# Lorentz factor for overlapping clouds

## What I want to show

I put one electron cloud on each site $\mathbf R$ of a cubic Bravais lattice. The primitive cell has volume $V$, so the site density is $N=1/V$. Each cloud has charge $q$ and charge density $q\rho(\mathbf r-\mathbf R)$, with $\rho\ge 0$ and $\int\rho\,d^3r=1$. The shape $\rho$ has the cubic symmetry of its site. The clouds move rigidly, the positive cores stay fixed, and all forces between different clouds are classical Coulomb forces. I use SI units.

A displacement $\mathbf u$ common to all clouds gives each a moment $\mathbf p=q\mathbf u$ and the crystal a polarisation $\mathbf P=\mathbf p/V$. To first order in $\mathbf u$, the charge density of one cloud changes by $-\mathbf p\cdot\nabla\rho$.

I define the local field $\mathbf E_{\rm loc}$ as the field of the external sources and of the displacements of all *other* clouds, averaged over the undisplaced cloud at the origin with weight $\rho$. The self-field is excluded because a rigid cloud exerts no net force on itself. The force that the undisplaced surroundings exert on a displaced cloud goes into its restoring constant $K$. Hence $\alpha=q^2/K$ is the polarisability of one cloud in the crystal while the other clouds are held in place, and $\mathbf p=\alpha\mathbf E_{\rm loc}$.

With the macroscopic field $\mathbf E$, I define $L$ by

$$\mathbf E_{\rm loc}=\mathbf E+L\,\frac{\mathbf P}{\varepsilon_0}.$$

The claim is

$$\boxed{L=\frac13\Big[1-V\sum_{\mathbf R\neq0}s(\mathbf R)\Big]},\qquad s(\mathbf R)=\int\rho(\mathbf r)\,\rho(\mathbf r+\mathbf R)\,d^3r .$$

## Route 1: Fourier series of the periodic field

I take an infinite crystal. The displaced clouds carry the microscopic polarisation $\mathbf p\sum_{\mathbf R}\rho(\mathbf r-\mathbf R)$. With $\rho_{\mathbf k}=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, its Fourier coefficient at the reciprocal vector $\mathbf G$ is $\mathbf p\,\rho_{\mathbf G}/V$.

The field is curl-free and obeys Gauss's law. For $\mathbf G\ne0$ this gives

$$\mathbf E_{\mathbf G}=-\frac{\mathbf G(\mathbf G\cdot\mathbf p)}{\varepsilon_0VG^2}\,\rho_{\mathbf G}.$$

The coefficient at $\mathbf G=0$ is the macroscopic field $\mathbf E$. I average over the cloud at the origin, using $\int\rho\,e^{i\mathbf G\cdot\mathbf r}d^3r=\rho_{\mathbf G}^*$:

$$\langle\mathbf E\rangle=\mathbf E-\frac{1}{\varepsilon_0V}\sum_{\mathbf G\ne0}\frac{\mathbf G(\mathbf G\cdot\mathbf p)}{G^2}|\rho_{\mathbf G}|^2
=\mathbf E-\frac{\mathbf p}{3\varepsilon_0V}\sum_{\mathbf G\neq0}|\rho_{\mathbf G}|^2 .$$

The second step uses cubic symmetry: the tensor sum is a multiple of the unit tensor, and that multiple is one third of its trace.

This average still contains the field of the origin's own moment. For a single cloud the sum becomes an integral over $\mathbf k$, and the same symmetry argument together with Parseval's theorem gives

$$\langle\mathbf E_{\rm self}\rangle=-\frac{\mathbf p}{3\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}|\rho_{\mathbf k}|^2=-\frac{\mathbf p}{3\varepsilon_0}\,s(0).$$

I subtract it:

$$\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf p}{3\varepsilon_0}\Big[s(0)-\frac1V\sum_{\mathbf G\ne0}|\rho_{\mathbf G}|^2\Big].$$

With $\mathbf p=V\mathbf P$, this is already a reciprocal-space form of the factor:

$$L=\frac13\Big[V s(0)-\sum_{\mathbf G\neq0}|\rho_{\mathbf G}|^2\Big].$$

The Fourier transform of $s$ is $|\rho_{\mathbf k}|^2$, so Poisson's summation formula reads $V\sum_{\mathbf R}s(\mathbf R)=\sum_{\mathbf G}|\rho_{\mathbf G}|^2$. The term $\mathbf G=0$ equals 1. Therefore $\sum_{\mathbf G\ne0}|\rho_{\mathbf G}|^2=V\sum_{\mathbf R}s(\mathbf R)-1$. On insertion $Vs(0)$ cancels, and the boxed result follows.

## Route 2: pair fields in a spherical sample

Now I stay in real space. I cut a large sphere out of the crystal, centred on a site, and place it in a uniform applied field $\mathbf E_0$. Every cloud again has the moment $\mathbf p$.

For two clouds separated by $\mathbf R$ I define

$$\Phi(\mathbf R)=\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf R+\mathbf r'-\mathbf r|}\,d^3r\,d^3r'.$$

The displaced cloud at $\mathbf R$ produces, averaged over the cloud at the centre, the field

$$E_i(\mathbf R)=\frac{1}{4\pi\varepsilon_0}\sum_jp_j\,\partial_i\partial_j\Phi(\mathbf R).$$

I group the sites into sets related by the cubic rotations about the centre. The sphere contains each such set completely. Within a set the summed tensor is again a multiple of the unit tensor, so one third of the trace suffices. The trace follows from $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$:

$$\nabla^2\Phi(\mathbf R)=-4\pi\int\rho(\mathbf r')\rho(\mathbf r'+\mathbf R)\,d^3r'=-4\pi s(\mathbf R).$$

Sites whose clouds do not overlap the central one thus contribute nothing in sum. The overlapping ones leave

$$\mathbf E_{\rm loc}=\mathbf E_0-\frac{\mathbf p}{3\varepsilon_0}\sum_{\mathbf R\ne0}s(\mathbf R).$$

The macroscopic field in a uniformly polarised sphere is $\mathbf E=\mathbf E_0-\mathbf P/3\varepsilon_0$. I eliminate $\mathbf E_0$ and set $\mathbf p=V\mathbf P$:

$$\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf P}{3\varepsilon_0}\Big[1-V\sum_{\mathbf R\neq0}s(\mathbf R)\Big].$$

As the radius grows, the sum runs over the whole lattice, and the bracket is the one in the box.

## Permittivity and the two limits

From $\mathbf P=N\alpha(\mathbf E+L\mathbf P/\varepsilon_0)$ and $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, with $\varepsilon$ the relative permittivity, I get

$$\varepsilon-1=\frac{N\alpha/\varepsilon_0}{1-L\,N\alpha/\varepsilon_0}.$$

**No overlap.** All $s(\mathbf R\ne0)$ vanish and $L=1/3$, which is the Clausius–Mossotti form. Since $s\ge0$, overlap can only lower $L$ from there.

**Extended clouds.** I stretch a fixed shape, $\rho(\mathbf r)=b^{-3}f(\mathbf r/b)$, and let $b\to\infty$. Then $s(0)\propto b^{-3}$ vanishes. If $|f_{\boldsymbol\kappa}|^2\le C\kappa^{-n}$ with $n>3$, the sum over $\mathbf G\ne0$ is bounded by a constant times $b^{-n}$ and vanishes too. The reciprocal form then gives $L\to0$ and, with $\alpha$ held fixed,

$$\varepsilon-1\to\frac{N\alpha}{\varepsilon_0},$$

the Drude–Sellmeier form. For a cloud of mass $m$ driven at angular frequency $\omega$, without damping, $K$ is replaced by $K-m\omega^2$. Setting $K=0$ in this limit gives the free-electron expression $\varepsilon=1-Nq^2/(\varepsilon_0m\omega^2)$.

## Two model metals

I use Gaussian clouds, $\rho=(\pi b^2)^{-3/2}e^{-r^2/b^2}$, for which

$$s(\mathbf R)=(2\pi b^2)^{-3/2}e^{-R^2/2b^2},\qquad|\rho_{\mathbf G}|^2=e^{-G^2b^2/2}.$$

The first model is an fcc wiring metal with a closed d shell on each site. I assume a cube edge $a=$ 4.0 Å and a width $b=$ 0.8 Å. The second is a bcc metal with one conduction-electron cloud per site, with assumed $a=$ 4.0 Å and $b=$ 3.0 Å. For the d shells I assume the static coupling $N\alpha/\varepsilon_0=$ 1.5. The conduction clouds are driven at a frequency with $m\omega^2>K$, so that $\alpha=q^2/(K-m\omega^2)$ is negative, and I assume $N\alpha/\varepsilon_0=-$2.0.

The Gaussian sums factorise along the cube axes. With $n$ running over all integers,

$$\text{fcc:}\quad\sum_{\mathbf R}e^{-R^2/2b^2}=\tfrac12\Big[\Big(\sum_ne^{-n^2a^2/8b^2}\Big)^3+\Big(\sum_n(-1)^ne^{-n^2a^2/8b^2}\Big)^3\Big],$$

$$\text{bcc:}\quad\sum_{\mathbf R}e^{-R^2/2b^2}=\Big(\sum_ne^{-n^2a^2/2b^2}\Big)^3+\Big(\sum_ne^{-(n+1/2)^2a^2/2b^2}\Big)^3 .$$

I subtract 1 for $\mathbf R=0$ and multiply by $V(2\pi b^2)^{-3/2}$, where $V=a^3/4$ for fcc and $a^3/2$ for bcc.

| Model | $V\sum_{\mathbf R\ne0}s(\mathbf R)$ | $L$ | $\varepsilon$ |
|---|---|---|---|
| fcc, d-shell clouds | 0.0460 | 0.318 | 3.87 |
| bcc, conduction clouds | 0.925 | 0.0251 | −0.904 |

With the coupling of the fcc model, $L=1/3$ would give $\varepsilon=$ 4.00 and $L=0$ would give $\varepsilon=$ 2.50. With that of the bcc model, the two values would be −0.200 and −1.00. The compact model lies nearer its value for $L=1/3$, the extended model nearer its value for $L=0$.

The reciprocal form of Route 1 returns $L=$ 0.318 and $L=$ 0.0251 for the two models, in agreement with the table. In the bcc model, $Vs(0)/3=$ 0.0251 alone reproduces $L$ to the printed figures.

The fcc lattice leaves the value $L=1/3$ at a smaller $b/a$ than the bcc lattice does, as the plot of $L$ against $b/a$ for Gaussian clouds shows. On both lattices $L$ then falls towards zero as the clouds widen. The points mark the two model metals, the d-shell model at $b/a=$ 0.20 near the start of the fall and the conduction model at $b/a=$ 0.75 in the tail.

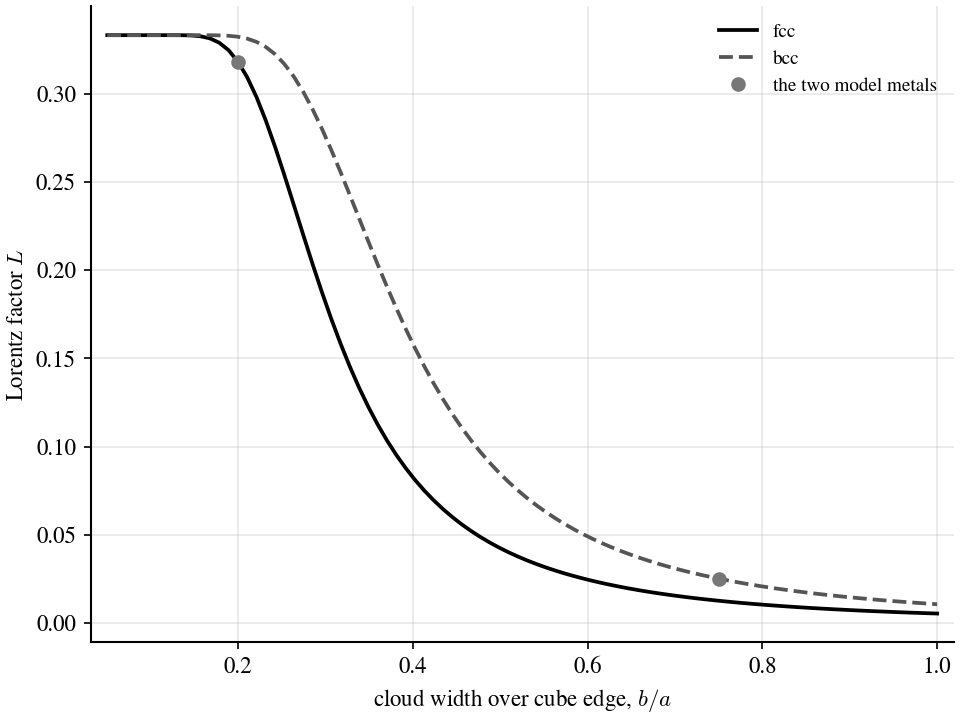

## What each route assumes

**Both routes** assume rigid clouds, equal small displacements, one cloud per primitive cell, cubic site symmetry and Coulomb coupling between clouds. Both place the static surroundings in $K$ and remove the self-field.

**Route 1** assumes an infinite periodic crystal and identifies $\mathbf E$ with the $\mathbf G=0$ coefficient. It also needs $\rho$ smooth and localised enough for Parseval's theorem, Poisson's formula and convergence of both lattice sums. The self-field enters the periodic sum and has to be subtracted.

**Route 2** assumes a spherical sample centred on a site and the macroscopic field of a uniformly polarised sphere. It needs $\Phi$ to be twice differentiable at the lattice vectors and the sum of $s(\mathbf R)$ to converge. The self-field never enters, because the sum starts with the neighbours.